# Finite-temperature Hartree–Fock equations: a wrong attempt and its repair

The attempt below is **wrong**: it keeps zero-temperature orbital energies in the Fermi factors.

## Notation and model

**At "the Fock matrix".** Take a finite basis of orthonormal spin orbitals, fixed nuclei and temperature-independent integrals:

$$\hat H=\sum_{pq}h_{pq}a_p^\dagger a_q+\tfrac14\sum_{pqrs}\langle pq\Vert rs\rangle\,a_p^\dagger a_q^\dagger a_sa_r .$$

For the density matrix $g_{pq}=\langle a_q^\dagger a_p\rangle$ define

$$G(g)_{pr}=\sum_{qs}\langle pq\Vert rs\rangle g_{sq},\qquad F[g]=h+G(g),\qquad E[g]=\operatorname{Tr}hg+\tfrac12\operatorname{Tr}gG(g).$$

The map $G$ is linear, and $\langle pq\Vert rs\rangle=\langle qp\Vert sr\rangle$ gives $\operatorname{Tr}g'G(g)=\operatorname{Tr}gG(g')$.

**At "the functional".** With $\tau=kT>0$, chemical potential $\mu$ and $f(e)=1/(1+e^{(e-\mu)/\tau})$, set

$$\Phi[g]=E[g]-\mu\operatorname{Tr}g-TS[g],\qquad S[g]=-k\operatorname{Tr}\left[g\ln g+(1-g)\ln(1-g)\right].\tag{1}$$

For a Hermitian matrix $K$ with eigenvalues $\kappa_i$, abbreviate

$$\Omega_0(K)=-\tau\sum_i\ln\left(1+e^{-(\kappa_i-\mu)/\tau}\right).$$

**At "Al₁₃ with Fermi smearing".** Assume a model cluster with 39 valence electrons, of which 34 form an inert core. The other five share six degenerate spin orbitals, with $h=0$ fixing the energy zero. They interact through $\tfrac12U\hat N(\hat N-1)$, where $\hat N$ counts the shell electrons and $U$ has the assumed value 1 eV. Then

$$\langle pq\Vert rs\rangle=U(\delta_{pr}\delta_{qs}-\delta_{ps}\delta_{qr}),\qquad G(g)=U(\operatorname{Tr}g-g).$$

The smearing width is $\tau$ = 0.3 eV. Each calculation adjusts its own $\mu$ to give $\operatorname{Tr}g=5$, so we compare Helmholtz energies, $A=\Omega+5\mu$, with $\Omega$ the grand potential. All numbers below belong to this model.

## The wrong attempt

**At line 1, "solve at zero temperature".** Every five-electron determinant has energy $10U$. Choose

$$g_0=\operatorname{diag}(1,1,1,1,1,0),\qquad F[g_0]=\operatorname{diag}(4U,4U,4U,4U,4U,5U).$$

**At line 2, "smear the occupations" (wrong).** Put these orbital energies into the Fermi factors:

$$g_w=f(F[g_0])=\operatorname{diag}(a,a,a,a,a,b).$$

The two factors obey $a/(1-a)=e^{U/\tau}\,b/(1-b)$. With $5a+b=5$ this becomes $(5-b)(1-b)=e^{U/\tau}b^2$, whose root between 0 and 1 gives

$$b=\frac{5}{3+\sqrt{4+5e^{U/\tau}}},\qquad a=1-\frac b5,\qquad \mu_w=5U+\tau\ln\frac{b}{1-b}.$$

Thus $a$ = 0.933 and $b$ = 0.333.

**At line 3, "subtract the double counting" (wrong in consequence).** Write

$$\Omega_w=\Omega_0(F[g_0])-\tfrac12\operatorname{Tr}g_wG(g_w),$$

where the subtracted term is $\tfrac12U(25-5a^2-b^2)$. The **wrong answer** is $A_w=\Omega_w+5\mu_w$ = 9.5084 eV, with a shell split by $U$.

## The symptom

**At "the occupations".** They fail to reproduce themselves. The matrix $F[g_w]$ has eigenvalues $U(5-a)$ and $U(5-b)$, split by $U(a-b)$ = 0.600 eV, whereas the Fermi factors were fed a splitting of 1 eV. Smearing the rebuilt levels moves the sixth occupation from 0.333 to 0.532.

**At "the free energy".** Two evaluations disagree. Inserting $g_w$ directly into $E-TS$ gives 9.7084 eV, which exceeds $A_w$ by 0.2000 eV.

To locate the discrepancy, take any $g=f(K)$, with eigenvalues $n_i$. Since $\kappa_i-\mu=\tau\ln[(1-n_i)/n_i]$, each orbital satisfies

$$(\kappa_i-\mu)n_i+\tau\left[n_i\ln n_i+(1-n_i)\ln(1-n_i)\right]=\tau\ln(1-n_i).$$

Summing over the orbitals gives

$$\operatorname{Tr}(K-\mu)g-TS[g]=\Omega_0(K),\tag{2}$$

and substitution into (1) yields

$$\Phi[g]=\Omega_0(K)-\tfrac12\operatorname{Tr}gG(g)+\operatorname{Tr}g\,(F[g]-K).\tag{3}$$

Line 3 omits the last term. For $K=F[g_0]$ that term is $\operatorname{Tr}g_wG(\Delta)$, with $\Delta=g_w-g_0$. In the model $\Delta$ is traceless, so $G(\Delta)=-U\Delta$ and

$$\operatorname{Tr}g_wG(\Delta)=Ub(a-b),$$

which is the discrepancy found above.

## The faulty line

**At line 2 again.** The energy is quadratic in $g$, so for any change $\Delta$

$$E[g_0+\Delta]=E[g_0]+\operatorname{Tr}F[g_0]\Delta+\tfrac12\operatorname{Tr}\Delta G(\Delta).$$

Line 2 balances the entropy against the slope $F[g_0]$, which discards the quadratic term. The slope at the smeared density is $F[g_0]+G(\Delta)$. In the model, an electron in orbital $i$ interacts with the $5-n_i$ electrons in the other orbitals. Moving occupation into the sixth orbital therefore lowers its level and raises the other five.

## The mended derivation

**At "choose a trial ensemble".** Leave the Hermitian matrix $K$ free, and take the normalised ensemble proportional to $e^{-(\hat K-\mu\hat N)/\tau}$, with $\hat K=\sum_{pq}K_{pq}a_p^\dagger a_q$. In the eigenbasis of $K$ it factorises into independent orbitals. Its density matrix is therefore $f(K)$ and its grand potential is $\Omega_0(K)$. The Gibbs–Bogoliubov inequality bounds the grand potential $\Omega$ of $\hat H$:

$$\Omega\le\Omega_0(K)+\langle\hat H-\hat K\rangle .$$

**At "by Wick's theorem".** The theorem applies because the trial exponent is a number-conserving one-body operator:

$$\langle a_p^\dagger a_q^\dagger a_sa_r\rangle=g_{rp}g_{sq}-g_{sp}g_{rq}.$$

The two products contribute equally against the antisymmetrised integrals, so $\langle\hat H\rangle=E[g]$. Using $\langle\hat K\rangle=\operatorname{Tr}Kg$ and (2),

$$\Omega\le E[g]-\mu\operatorname{Tr}g+kT\operatorname{Tr}\left[g\ln g+(1-g)\ln(1-g)\right]=\Phi[g].\tag{4}$$

The map $K\mapsto f(K)$ is one-to-one onto the Hermitian matrices with eigenvalues strictly between 0 and 1, so we may vary $g$ in place of $K$.

**At "vary the density matrix".** The symmetry of $G$ gives $\delta E=\operatorname{Tr}F[g]\,\delta g$. For the entropy, first-order eigenvalue shifts give $\delta\operatorname{Tr}\varphi(g)=\operatorname{Tr}\varphi'(g)\,\delta g$ for a smooth function $\varphi$, even when $\delta g$ does not commute with $g$. Hence

$$\delta\Phi=\operatorname{Tr}\left[\left(F[g]-\mu+\tau\ln\frac{g}{1-g}\right)\delta g\right].$$

The logarithm diverges at occupations 0 and 1, which keeps the minimum in the interior. Requiring $\delta\Phi=0$ for every Hermitian $\delta g$ gives

$$\boxed{g=\frac{1}{1+\exp[(F[g]-\mu)/kT]}}\tag{5}$$

Now $K=F[g]$, and the last term of (3) vanishes:

$$\boxed{\Omega_{\mathrm{HF}}=-kT\sum_i\ln\left(1+e^{-(e_i-\mu)/kT}\right)-\tfrac12\operatorname{Tr}gG(g)}\tag{6}$$

Here the $e_i$ are the eigenvalues of $F[g]$ at the thermal density. Every solution of (5) gives an upper bound on $\Omega$, and the lowest is the best.

**At "orbital rotations".** A rotation $\delta g=[X,g]$, with $X$ anti-Hermitian, preserves the occupations and gives $\delta\Phi=\operatorname{Tr}X[g,F]$. Stationarity under rotations thus requires $[g,F]=0$. The wrong density passes this test, since $g_w$ and $F[g_w]$ are both diagonal. It fails under changes of the occupations.

## The size of the error

**At "the self-consistent solution".** In the model, $E=\tfrac12U[(\sum_in_i)^2-\sum_in_i^2]$, so $\Phi$ is a symmetric function of the six occupations, with

$$\frac{\partial^2\Phi}{\partial n_i\partial n_j}=U+\delta_{ij}\left[\frac{\tau}{n_i(1-n_i)}-U\right].$$

The constant matrix is positive semidefinite, and $n_i(1-n_i)\le\tfrac14$. Therefore $\Phi$ is strictly convex for $\tau>U/4$, a condition our parameters meet. The minimum is then unique, and permutation symmetry makes all its occupations equal to $5/6$. Equations (5) and (6) give

$$e_i=\frac{25U}{6},\qquad \mu=\frac{25U}{6}+\tau\ln5,\qquad A_{\mathrm{HF}}=\frac{125U}{12}-\tau(6\ln6-5\ln5).$$

| Quantity | Frozen energies (wrong) | Self-consistent |
|---|---|---|
| Each of the first five occupations | 0.933 | 0.833 |
| Sixth occupation | 0.333 | 0.833 |
| Splitting in the Fermi factors (eV) | 1 | 0 |
| $\mu$ (eV) | 4.792 | 4.649 |
| $S/k$ | 1.86 | 2.70 |
| $A$ (eV) | 9.5084 | 9.6057 |

**At "the lower free energy".** The wrong value lies 0.0973 eV below $A_{\mathrm{HF}}$, the minimum of $E-TS$ at $\operatorname{Tr}g=5$. No one-body trial ensemble with five electrons on average can produce it. Two errors of opposite sign combine: the wrong density raises $E-TS$ by 0.1027 eV, and the term omitted from (3) lowers the reported value by 0.2000 eV. The slip also makes the entropy too small by 31 per cent, and it retains a splitting $U$ in a shell whose self-consistent levels are degenerate for every $\tau>U/4$.

The single minimum of $E-TS$ lies at $n_6=5/6$, where the curve reaches $A_{\mathrm{HF}}$ = 9.6057 eV and still stays above the wrong answer $A_w$. The plot varies the sixth occupation $n_6$, with each of the other five equal to $1-n_6/5$, at $U$ = 1 eV and $\tau$ = 0.3 eV. Discarding the quadratic term of $E$, as line 2 does, gives the upper curve and moves the minimum to the wrong occupation $b$ = 0.333.

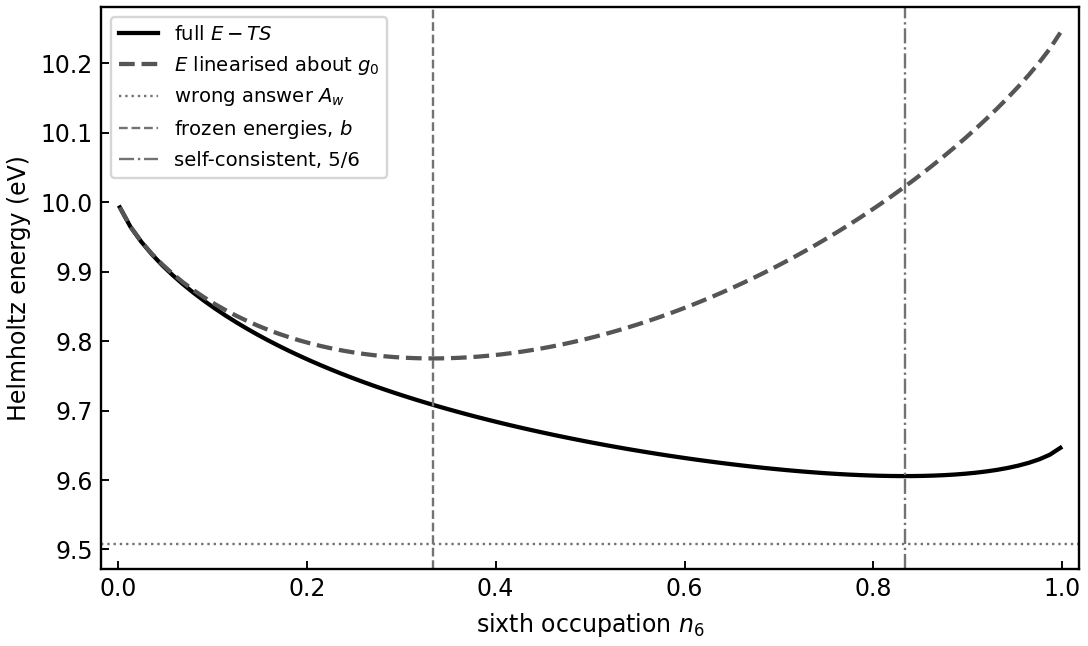

